# High-density limit of the local RPA+ short-range correction

In its local form, RPA+ adds to the correlation energy of the direct random-phase approximation (RPA) a correction taken from the uniform electron gas at the local spin densities. When a density of $N$ electrons is compressed uniformly, this correction tends to $N\varepsilon_{2x}$, where

$$\varepsilon_{2x}=\frac{\ln 2}{6}-\frac{3\zeta(3)}{4\pi^2}$$

is the second-order exchange energy per electron of the uniform gas in hartree, and $\zeta$ is the Riemann zeta function. We derive the constant, prove the limit, and find what remains of the correction in an energy difference at fixed electron number.

## 1. Conventions and premises

We use Hartree atomic units. A system is described by spin densities $n_\uparrow(\mathbf r)$ and $n_\downarrow(\mathbf r)$, whose sum $n$ integrates to a finite electron number $N$. The local density parameter and spin polarisation are

$$r_s=\left(\frac{3}{4\pi n}\right)^{1/3},\qquad \xi=\frac{n_\uparrow-n_\downarrow}{n}.$$

Let $\varepsilon_c(r_s,\xi)$ be the correlation energy per electron of the uniform gas. Let $\varepsilon_c^{\rm RPA}(r_s,\xi)$ be its direct-RPA value, the sum of all ring diagrams built from free-electron propagators and the bare Coulomb interaction. Evaluated at the local $r_s$ and $\xi$, these functions define the local spin-density approximation (LSD) and its RPA counterpart (LSD-RPA). The local form of RPA+ is $E_c^{\rm RPA+}=E_c^{\rm RPA}+E_{\rm sr}$, with the short-range correction

$$E_{\rm sr}[n_\uparrow,n_\downarrow]=\int d^3r\;n(\mathbf r)\,\delta\big(r_s(\mathbf r),\xi(\mathbf r)\big),\qquad \delta=\varepsilon_c-\varepsilon_c^{\rm RPA}. \tag{1}$$

Uniform scaling by a factor $\lambda>0$ acts on both spin densities alike and conserves $N$:

$$n_{\sigma,\lambda}(\mathbf r)=\lambda^3 n_\sigma(\lambda\mathbf r). \tag{2}$$

The high-density limit means $\lambda\to\infty$. We use three premises about the uniform gas.

- **P1.** The gas is nonrelativistic, at zero temperature and in the thermodynamic limit. Its state is the normal one that develops from one filled Fermi sphere per spin. A neutralising background removes the zero-momentum component of the interaction.
- **P2.** The Gell-Mann–Brueckner theorem holds for this state: at fixed $\xi$, the correlation energy per electron is the sum of the ring diagrams, the second-order exchange diagram, and a remainder that vanishes as $r_s\to0$.
- **P3.** The difference $\delta$ is bounded: $|\delta(r_s,\xi)|\le M$ for some constant $M$ and all $r_s$ and $\xi$.

The rings, including the direct second-order term, make up $\varepsilon_c^{\rm RPA}$ and drop out of $\delta$. Premise P2 therefore gives

$$\delta(r_s,\xi)=\varepsilon_{2x}+R(r_s,\xi),\qquad \lim_{r_s\to0}R(r_s,\xi)=0. \tag{3}$$

We next show that the exchange term $\varepsilon_{2x}$ depends on neither $r_s$ nor $\xi$.

## 2. Second-order exchange is independent of density and spin

Take the kinetic energy as the unperturbed Hamiltonian and use plane waves in a volume $V$. Momentum conservation excludes single excitations. Rayleigh–Schrödinger perturbation theory then gives

$$E^{(2)}=-\frac12\sum_{ijab}\frac{|\langle ab|ij\rangle|^2-\langle ab|ij\rangle\langle ij|ba\rangle}{\omega}.$$

Here $i,j$ are occupied spin-orbitals, $a,b$ are empty ones, and $\omega$ is the kinetic energy needed for the excitation. The Coulomb matrix element $\langle ab|ij\rangle$ takes $i$ to $a$ and $j$ to $b$. The first term in the numerator is the second-order ring. The second term is the exchange term, and it enters with a positive sign.

The interaction conserves the spin of each electron. One factor of the exchange term connects $i$ with $a$ and $j$ with $b$, while the other connects $i$ with $b$ and $j$ with $a$. All four spins must therefore be equal, and the exchange term splits into separate contributions from the two Fermi spheres.

Label the four momenta so that total momentum is conserved:

$$\mathbf k_a=\mathbf k,\quad \mathbf k_i=\mathbf k-\mathbf q,\quad \mathbf k_j=\mathbf k-\mathbf q',\quad \mathbf k_b=\mathbf k-\mathbf q-\mathbf q'.$$

The two matrix elements are $4\pi/(Vq^2)$ and $4\pi/(Vq'^2)$, and the denominator is

$$\omega=\tfrac12\left(k_a^2+k_b^2-k_i^2-k_j^2\right)=\mathbf q\cdot\mathbf q'.$$

Replace each of the three momentum sums by $V/(2\pi)^3$ times an integral. For spin $\sigma$, measure momenta in units of that spin's Fermi momentum $k_\sigma$. The integration measure supplies $k_\sigma^9$, the two interactions $k_\sigma^{-4}$ and the denominator $k_\sigma^{-2}$. Hence

$$\frac{E_{2x}}{V}=\frac{(4\pi)^2}{2(2\pi)^9}\,I\sum_\sigma k_\sigma^3,$$

with the pure number

$$I=\int d^3k\,d^3q\,d^3q'\;\frac{f(\mathbf k-\mathbf q)\,f(\mathbf k-\mathbf q')\,[1-f(\mathbf k)]\,[1-f(\mathbf k-\mathbf q-\mathbf q')]}{q^2\,q'^2\;\mathbf q\cdot\mathbf q'}. \tag{4}$$

The function $f$ equals 1 inside the unit sphere and 0 outside. Counting the states in a Fermi sphere gives $k_\sigma^3=6\pi^2n_\sigma$, so the spin sum is $6\pi^2n$ however the electrons are divided between the spins. The energy per electron is

$$\varepsilon_{2x}=\frac{E_{2x}}{nV}=\frac{3I}{32\pi^5}. \tag{5}$$

Neither $r_s$ nor $\xi$ appears in it.

## 3. Evaluation of the constant

### Reduction to a disc

Write $\mathbf q=q\,\mathbf e$ and $\mathbf q'=q'\mathbf e'$ with unit vectors at an angle $\theta$, and abbreviate

$$c=\cos\theta,\qquad s=\sin\theta,\qquad \psi=\frac\pi2-\theta=\arcsin c.$$

The radial factors of the volume elements cancel the Coulomb denominators:

$$\frac{d^3q\,d^3q'}{q^2q'^2\;\mathbf q\cdot\mathbf q'}=\frac{d\Omega\,d\Omega'}{c}\,\frac{dq}{q}\,\frac{dq'}{q'}.$$

The occupation factors put two momenta inside the sphere and two outside, which forces $\omega=qq'c>0$. Thus $c$ runs from 0 to 1, and by rotational invariance the two solid angles give $8\pi^2\,dc$.

Split $\mathbf k$ into a vector $\mathbf u$ in the plane of $\mathbf e$ and $\mathbf e'$ and a normal component $k_\perp$. All four momenta share $k_\perp$. At fixed $k_\perp$ the sphere therefore becomes a disc of radius $\sqrt{1-k_\perp^2}$. Measuring $\mathbf u$, $q$ and $q'$ in units of this radius leaves $dq\,dq'/(qq')$ unchanged and extracts a factor $1-k_\perp^2$ from $d^2u$. Its integral from $-1$ to 1 is $4/3$, so

$$I=\frac{32\pi^2}{3}\int_0^1\frac{J(c)}{c}\,dc, \tag{6}$$

$$J=\int d^2u\int_0^\infty\frac{dq}{q}\int_0^\infty\frac{dq'}{q'}\,f(\mathbf u-q\mathbf e)\,f(\mathbf u-q'\mathbf e')\,[1-f(\mathbf u)]\,[1-f(\mathbf u-q\mathbf e-q'\mathbf e')].$$

From here on $f$ refers to the unit disc.

### Expansion of the occupation factors

Extend $q$ and $q'$ to the whole real line. The quadrants with $qq'<0$ contribute nothing, since there $\omega<0$. The quadrant in which both are negative equals the original one, by the inversion $\mathbf u\to-\mathbf u$. The extended integral is therefore $2J$.

Now exclude the strips $|q|<\eta$ and $|q'|<\eta$. For $0<c<1$ the first two factors of $f$ confine $\mathbf u$, $q$ and $q'$ to a bounded region. We may thus multiply out the two brackets and treat four finite integrals separately.

- The term with four factors of $f$ vanishes. The shift $\mathbf u\to\mathbf u+q\mathbf e$, followed by $q\to-q$, permutes these factors and reverses the sign of $1/q$.
- The two terms with three factors are equal. The shift $\mathbf u\to\mathbf u+q\mathbf e+q'\mathbf e'$, followed by reversal of both $q$ and $q'$, turns one into the other.
- In the term with two factors, and in the one with the extra factor $f(\mathbf u)$, the $q$ and $q'$ integrals separate.

Each separated integral is a truncated Hilbert transform of the square-integrable function $f$. As $\eta\to0$ it converges in the mean square to the principal value

$$h_{\mathbf e}(\mathbf u)=\mathrm P\!\int_{-\infty}^{\infty}\frac{dq}{q}\,f(\mathbf u-q\mathbf e).$$

Removing the cutoff gives

$$2J=T_2-2T_3,\qquad T_2=\int d^2u\;h_{\mathbf e}h_{\mathbf e'},\qquad T_3=\int_{u<1}d^2u\;h_{\mathbf e}h_{\mathbf e'}. \tag{7}$$

### The integral over the plane

With the convention $\hat f(\mathbf p)=\int d^2u\,e^{-i\mathbf p\cdot\mathbf u}f(\mathbf u)$, the Fourier transform of $h_{\mathbf e}$ is $-i\pi\,\mathrm{sgn}(\mathbf p\cdot\mathbf e)\,\hat f(\mathbf p)$. Parseval's theorem gives

$$T_2=\pi^2\int\frac{d^2p}{(2\pi)^2}\,|\hat f(\mathbf p)|^2\,\mathrm{sgn}(\mathbf p\cdot\mathbf e)\,\mathrm{sgn}(\mathbf p\cdot\mathbf e').$$

Because $|\hat f|^2$ is isotropic, the product of signs may be replaced by its angular average. The product is $-1$ on two wedges, each of opening $\theta$, and $+1$ elsewhere, so the average is $1-2\theta/\pi$. By Parseval's theorem again, the remaining integral is the area $\pi$ of the disc. Thus

$$T_2=\pi^3\left(1-\frac{2\theta}{\pi}\right)=2\pi^2\psi. \tag{8}$$

### The integral over the disc

For $\mathbf u$ inside the disc, the chord through $\mathbf u$ along $\mathbf e$ has a half-length $\ell$ with $\ell^2=1-u^2+(\mathbf u\cdot\mathbf e)^2$. The variable $q$ runs from $\mathbf u\cdot\mathbf e-\ell$ to $\mathbf u\cdot\mathbf e+\ell$, so

$$h_{\mathbf e}=\ln\frac{\ell+\mathbf u\cdot\mathbf e}{\ell-\mathbf u\cdot\mathbf e}=2\,\mathrm{arsinh}(\mathbf t\cdot\mathbf e),\qquad \mathbf t=\frac{\mathbf u}{\sqrt{1-u^2}}.$$

The map from $\mathbf u$ to $\mathbf t$ takes the disc onto the whole plane, with $d^2u=d^2t/(1+t^2)^2$. In the oblique coordinates $X=\mathbf t\cdot\mathbf e$ and $Y=\mathbf t\cdot\mathbf e'$ we have $d^2t=dX\,dY/s$ and $1+t^2=D/s^2$, where

$$D=s^2+X^2+Y^2-2cXY.$$

Therefore

$$T_3=4\int dX\,dY\;\frac{s^3}{D^2}\,\mathrm{arsinh}X\;\mathrm{arsinh}Y.$$

Direct differentiation, with $s^2=1-c^2$, establishes the identity

$$\frac{\partial}{\partial c}\frac{s^3}{D^2}=\frac{\partial^2}{\partial X\,\partial Y}\frac{s}{2D}.$$

Differentiate $T_3$ with respect to $c$, insert this identity, and integrate by parts once in $X$ and once in $Y$. The boundary terms vanish because $D$ grows quadratically while arsinh grows logarithmically. We obtain

$$\frac{dT_3}{dc}=2s\int\frac{dX\,dY}{D\,\sqrt{1+X^2}\,\sqrt{1+Y^2}}.$$

The substitution $X=\sinh\frac{\mu+\tau}{2}$, $Y=\sinh\frac{\mu-\tau}{2}$ removes the square roots and leaves the measure $\tfrac12\,d\mu\,d\tau$. It also factorises the denominator, $D=(\cosh\mu+c)(\cosh\tau-c)$. With $\tanh(\mu/2)$ as the integration variable one finds

$$\int_{-\infty}^\infty\frac{d\mu}{\cosh\mu+\cos\theta}=\frac{2\theta}{\sin\theta}.$$

The $\tau$ integral is the same with $\theta$ replaced by $\pi-\theta$. Hence $dT_3/dc=4\theta(\pi-\theta)/s$, and since $dc=s\,d\psi$,

$$\frac{dT_3}{d\psi}=4\theta(\pi-\theta)=\pi^2-4\psi^2.$$

At $\psi=0$ the integrand of $T_3$ is odd in $X$, so $T_3$ vanishes there. Integration gives

$$T_3=\pi^2\psi-\tfrac43\psi^3. \tag{9}$$

### The last integral

Insert (8) and (9) into (7). The terms linear in $\psi$ cancel and leave $J=\tfrac43\psi^3$. Equations (5) and (6), with $c=\sin\psi$, then give

$$\varepsilon_{2x}=\frac{4}{3\pi^3}\int_0^{\pi/2}\psi^3\cot\psi\,d\psi=-\frac{4}{\pi^3}\int_0^{\pi/2}\psi^2\ln\sin\psi\,d\psi,$$

where the second form follows by parts. Use the Fourier series $\ln\sin\psi=-\ln2-\sum_{m\ge1}\cos(2m\psi)/m$, which converges in the mean square and may be integrated term by term. The required integral and sum are

$$\int_0^{\pi/2}\psi^2\cos2m\psi\,d\psi=\frac{(-1)^m\pi}{4m^2},\qquad \sum_{m\ge1}\frac{(-1)^m}{m^3}=-\frac34\zeta(3).$$

The result is

$$\varepsilon_{2x}=\frac{4}{\pi^3}\left[\frac{\pi^3\ln2}{24}-\frac{3\pi\zeta(3)}{16}\right]=\frac{\ln2}{6}-\frac{3\zeta(3)}{4\pi^2}. \tag{10}$$

This is 0.02418 hartree, or 0.658 eV, per electron.

## 4. The scaling limit

Insert the scaled densities (2) into (1) and change the variable to $\mathbf r'=\lambda\mathbf r$. The factor $\lambda^3$ in the density cancels the Jacobian. The local density parameter becomes $r_s(\mathbf r')/\lambda$, while the polarisation, a ratio of densities, stays $\xi(\mathbf r')$:

$$E_{\rm sr}[n_{\uparrow,\lambda},n_{\downarrow,\lambda}]=\int d^3r'\;n(\mathbf r')\,\delta\!\left(\frac{r_s(\mathbf r')}{\lambda},\,\xi(\mathbf r')\right).$$

At each point with $n>0$, equation (3) shows that the integrand tends to $n\,\varepsilon_{2x}$. In a decaying tail, however, $r_s$ is unbounded, so no finite $\lambda$ makes $r_s/\lambda$ small everywhere. Premise P3 controls this region: the integrand is bounded in magnitude by $Mn$, which is integrable and independent of $\lambda$. The dominated convergence theorem lets us take the limit under the integral:

$$\boxed{\;\lim_{\lambda\to\infty}E_{\rm sr}[n_{\uparrow,\lambda},n_{\downarrow,\lambda}]=N\left[\frac{\ln2}{6}-\frac{3\zeta(3)}{4\pi^2}\right]\;} \tag{11}$$

Under P1 to P3, this holds for any pair of spin densities with finite $N$, whatever their shape and polarisation.

## 5. Energy differences at fixed electron number

Consider two systems, labelled 1 and 2. Inserting (3) into (1) gives, at any density,

$$E_{\rm sr}^{(1)}-E_{\rm sr}^{(2)}=(N_1-N_2)\,\varepsilon_{2x}+\int d^3r\,\big[n_1R(r_{s,1},\xi_1)-n_2R(r_{s,2},\xi_2)\big]. \tag{12}$$

If $N_1=N_2$, the constant cancels, even when the two systems have different spin. By (11), the remaining integral tends to zero when both systems are scaled to high density.

At finite density the difference is governed by the variation of $\delta$. Suppose that $\delta$ lies between $\delta_{\min}$ and $\delta_{\max}$ throughout both systems. Each correction then lies between $N\delta_{\min}$ and $N\delta_{\max}$, so

$$\big|E_{\rm sr}^{(1)}-E_{\rm sr}^{(2)}\big|\le N(\delta_{\max}-\delta_{\min}).$$

A surface energy is a difference at fixed electron number. Take unpolarised jellium with background density $\bar n$ for $z<0$, bulk parameter $\bar r_s$ and electron profile $n(z)$, and drop the argument $\xi=0$. The correction to the surface energy is the correction for this system minus that for the same electrons in the bulk, per unit area:

$$\gamma_{\rm sr}=\int dz\,\big[n(z)\,\delta(r_s(z))-\bar n\,\Theta(-z)\,\delta(\bar r_s)\big], \tag{13}$$

where $\Theta$ is the unit step. Charge neutrality, $\int dz\,[n-\bar n\,\Theta(-z)]=0$, turns this into

$$\gamma_{\rm sr}=\int dz\;n(z)\,\big[\delta(r_s(z))-\delta(\bar r_s)\big], \tag{14}$$

from which any constant part of $\delta$ drops out.

Now scale both the profile and the background according to (2). The density supplies $\lambda^3$ and the $z$ integral $\lambda^{-1}$, so

$$\gamma_{\rm sr}(\lambda)=\lambda^2S(\lambda),\qquad S(\lambda)=\int dz\;n(z)\left[\delta\!\left(\frac{r_s(z)}{\lambda}\right)-\delta\!\left(\frac{\bar r_s}{\lambda}\right)\right]. \tag{15}$$

A patch of surface that belongs to a given set of electrons shrinks in area by $\lambda^{-2}$. The energy difference for a fixed set of electrons is therefore measured by $S$, the correction per unit of unscaled area.

## 6. Illustration: a jellium model of the sodium surface

We represent sodium by jellium with an assumed $\bar r_s$ of 4 and an assumed profile

$$n(z)=\bar n\,\nu(z/w),\qquad \nu(x)=\frac{1}{1+e^x}.$$

The profile is neutral because $\nu(x)+\nu(-x)=1$. We fix the width $w$ by matching the tail $e^{-z/w}$ to the density of an orbital bound by the work function $W$ below a flat vacuum level. That density decays as $e^{-2\sqrt{2W}z}$, so $w=1/(2\sqrt{2W})$. The work function of polycrystalline sodium, 2.75 eV (compiled value, Tran 2019), gives a width of 0.0589 nm.

For the density dependence of the correction we assume the model function

$$\delta(r_s)=\varepsilon_{2x}\,G(g\,r_s),\qquad G(y)=(1+y)^{-1/4},$$

with an assumed coefficient $g$ of 1.5. It satisfies (3) and P3. The surface energies below rest on these assumptions and are the model's.

Define $\gamma_0=\bar n\,w\,\varepsilon_{2x}$, which is 156 mJ/m², and $y_\lambda=g\bar r_s/\lambda$. Since $r_s(z)=\bar r_s\,\nu^{-1/3}$, equation (15) becomes

$$S(\lambda)=\gamma_0\int_{-\infty}^\infty dx\;\nu\,\big[G(y_\lambda\nu^{-1/3})-G(y_\lambda)\big]. \tag{16}$$

The function $G$ decreases, with a slope of magnitude at most $1/4$. It follows that $S$ is negative and that

$$|S|\le\tfrac14\gamma_0\,y_\lambda C,\qquad C=\int_{-\infty}^\infty dx\,\big(\nu^{2/3}-\nu\big)=\int_0^1\frac{3v\,dv}{1+v+v^2}=\frac32\ln3-\frac{\pi}{2\sqrt3},$$

where we substituted $\nu=v^3$. Because $G'(0)=-1/4$, dominated convergence gives $\lambda S\to-\gamma_0\,g\,\bar r_sC/4$. In this model the energy difference for a fixed set of electrons thus falls as $1/\lambda$, while $\gamma_{\rm sr}=\lambda^2S$ grows in proportion to $\lambda$ because the area shrinks.

To display the cancellation, split the scaled form of (13) at the background edge, so that $S=S_{\rm out}+S_{\rm in}$ with

$$S_{\rm out}=\gamma_0\int_0^\infty dx\;\nu\,G(y_\lambda\nu^{-1/3}),\qquad S_{\rm in}=\gamma_0\int_{-\infty}^0dx\,\big[\nu\,G(y_\lambda\nu^{-1/3})-G(y_\lambda)\big].$$

The number of electrons outside the edge is $\bar nw\ln2$ per unit area, or 1.03 per nm², and the same number is missing inside. As $\lambda\to\infty$ each of them carries $\varepsilon_{2x}$. The two parts then tend to $\pm\gamma_0\ln2$, of magnitude 108.25 mJ/m².

| $\lambda$ | Bulk $\delta/\varepsilon_{2x}$ | $S_{\rm out}$ (mJ/m²) | $S_{\rm in}$ (mJ/m²) | $S$ (mJ/m²) |
|---|---|---|---|---|
| 1 | 0.615 | 59.53 | -70.53 | -11.00 |
| 10 | 0.889 | 90.85 | -98.85 | -7.99 |
| 100 | 0.986 | 105.58 | -107.13 | -1.55 |
| 1000 | 0.999 | 107.96 | -108.13 | -0.17 |

The first row is the unscaled sodium model. There the correction raises the bulk energy by 0.404 eV per electron and lowers the surface energy by 11.0 mJ/m². The net surface term is 18 % of $S_{\rm out}$ in magnitude. In the last row this ratio has fallen to 0.16 %.

The magnitudes of $S$ and of its parts $S_{\rm out}$ and $S_{\rm in}$ are plotted against $\lambda$ on logarithmic axes, for the sodium model with $\bar r_s$ of 4, $g$ of 1.5 and an unscaled width of 0.0589 nm. The two parts have opposite signs, and both approach $\gamma_0\ln2$ in magnitude. Their sum changes little at first, but under strong compression $|S|$ approaches the bound $\gamma_0y_\lambda C/4$ from below and falls as $1/\lambda$.

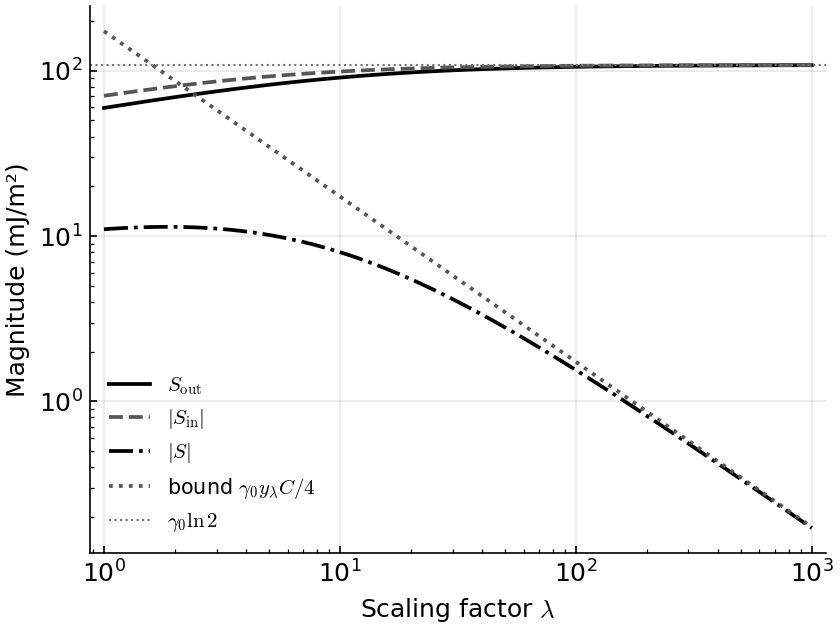

